APPENDIX: RESIDUAL ENTROPY OF AMORPHOUS SILICON FROM CALORIMETRY AND A FREE ENERGY

A. Conventions and data

Silicon is amorphised by implanting Si ions, so that both phases have the same composition, and is then relaxed. The symbol Δ means amorphous minus crystal, per mole of atoms, at constant pressure. The amorphous network is taken to stay in the same relaxed metastable state throughout, with no further structural relaxation. The crystal has zero configurational entropy at 0 K, so ΔS(0) is the residual configurational entropy of the network.

The following values are made for this exercise and rounded as data are. The uncertainties are independent standard errors and include the rounding; temperatures are taken as free of error.

Heat released on crystallisation at T₀ = 950 K: 11.9 ± 0.2 kJ/mol.

Heat-capacity difference, each reading with σ_C = 0.08 J/(mol K):

T (K)     ΔCp (J/(mol K))
300       0.82
450       1.12
600       1.60
750       1.93

Free-energy calculation that counts the configurations of the network, at T₁ = 800 K: ΔG(T₁) = 8.6 ± 0.15 kJ/mol.

The heat-capacity difference is assumed to follow ΔCp = βT from 0 K up to T₀.

Problem. Infer β and ΔS(0) with their standard errors. Then find ΔG and its standard error at T₂ = 700 K.

B. Free energy

At constant pressure, dΔH/dT = ΔCp and dΔS/dT = ΔCp/T. Integrating the enthalpy from T₀ and the entropy from 0 K, and using ΔG = ΔH − TΔS, gives

ΔG(T) = ΔH(T₀) + ∫[T₀ to T] ΔCp dT′ − T {ΔS(0) + ∫[0 to T] (ΔCp/T′) dT′}.

Crystallisation releases heat, so its enthalpy change is −ΔH(T₀), and ΔH(T₀) equals the released heat with a positive sign.

For ΔCp = βT the first integral is β(T² − T₀²)/2 and the second is βT. Hence

ΔG(T) = ΔH(T₀) − TΔS(0) − β(T₀² + T²)/2.

Its derivative is −[ΔS(0) + βT] = −ΔS(T), as thermodynamics requires.

C. Inferring the parameters

The readings Cᵢ at temperatures Tᵢ have equal errors. Setting the β-derivative of Σ(Cᵢ − βTᵢ)² to zero gives

β = ΣTᵢCᵢ / ΣTᵢ²,   σ_β = σ_C / √(ΣTᵢ²).

The second formula follows because β is linear in the readings, with coefficients Tᵢ/ΣTᵢ². The data give

β = 2.60 ± 0.07 mJ/(mol K²).

All four residuals are smaller in magnitude than σ_C.

Solving the free energy at T₁ for the residual entropy gives

ΔS(0) = [ΔH(T₀) − ΔG(T₁) − βA] / T₁,   A = (T₀² + T₁²)/2.

This expression is linear in three independent quantities, so their variances add with squared coefficients:

σ_S² = [σ_H² + σ_G² + A²σ_β²] / T₁².

The contributions to σ_S, before adding in quadrature, are:

released heat, σ_H/T₁: 0.25 J/(mol K)
free energy, σ_G/T₁: 0.19 J/(mol K)
heat capacity, Aσ_β/T₁: 0.07 J/(mol K)

The result is

ΔS(0) = 1.62 ± 0.32 J/(mol K).

Division by the gas constant expresses this as 0.195 ± 0.039 k_B per atom. The inferred entropy exceeds three standard errors, and the released heat contributes most to its uncertainty.

D. Carrying the errors to another temperature

The errors of ΔS(0), β and ΔH(T₀) are correlated, because ΔS(0) was computed from the other two. Substituting its expression into ΔG(T₂) returns the prediction to independent data:

ΔG(T₂) = (1 − T₂/T₁) ΔH(T₀) + (T₂/T₁) ΔG(T₁) + Bβ,

B = (T₁ − T₂)(T₁T₂ − T₀²) / (2T₁).

Therefore

σ²[ΔG(T₂)] = (1 − T₂/T₁)² σ_H² + (T₂/T₁)² σ_G² + B²σ_β².

At T₂ = 700 K this gives

ΔG(T₂) = 8.96 ± 0.13 kJ/mol.

Treating ΔH(T₀), β and ΔS(0) as independent would instead give an error of 0.30 kJ/mol. The difference arises from the correlations: a high released heat raises the enthalpy term and also raises the inferred ΔS(0), whose term −T₂ΔS(0) offsets part of the increase.

T₂ is varied from 0 K to T₀ = 950 K in the figure, which shows the standard error of ΔG(T₂) with and without the correlations, for T₁ = 800 K and the same data and reading errors. The two curves start together at 0 K, where the term −T₂ΔS(0) vanishes, and separate as T₂ rises. With the correlations included, the error passes through a minimum below T₁ and equals σ_G at T₁, while the error from the independent treatment keeps growing.

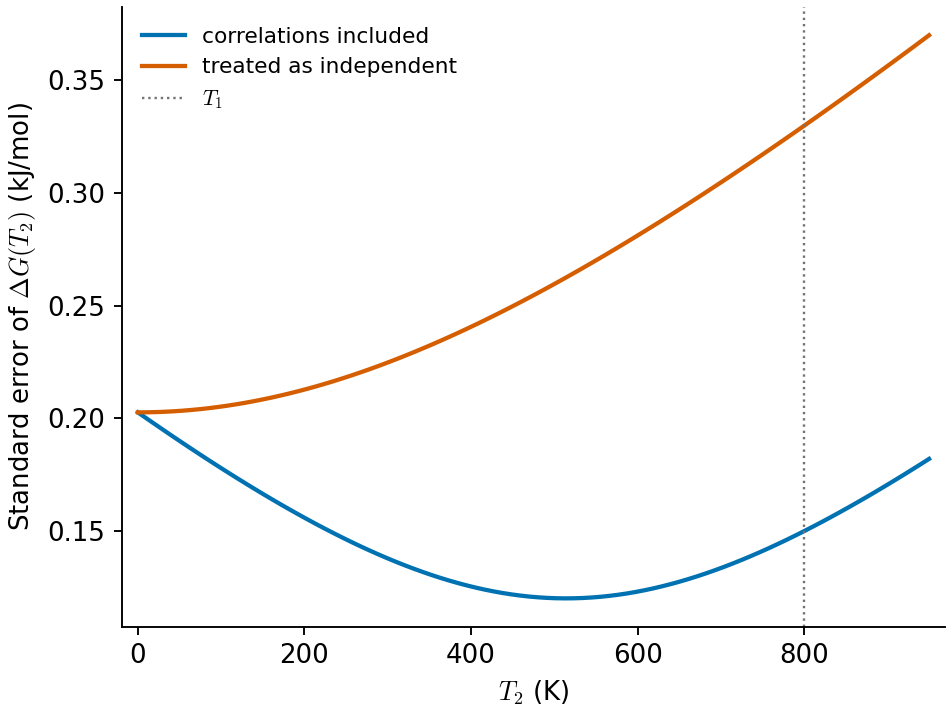

The positive ΔG(T₂) means that crystallisation lowers the free energy at T₂. These numbers belong to the exercise data and the assumed linear ΔCp.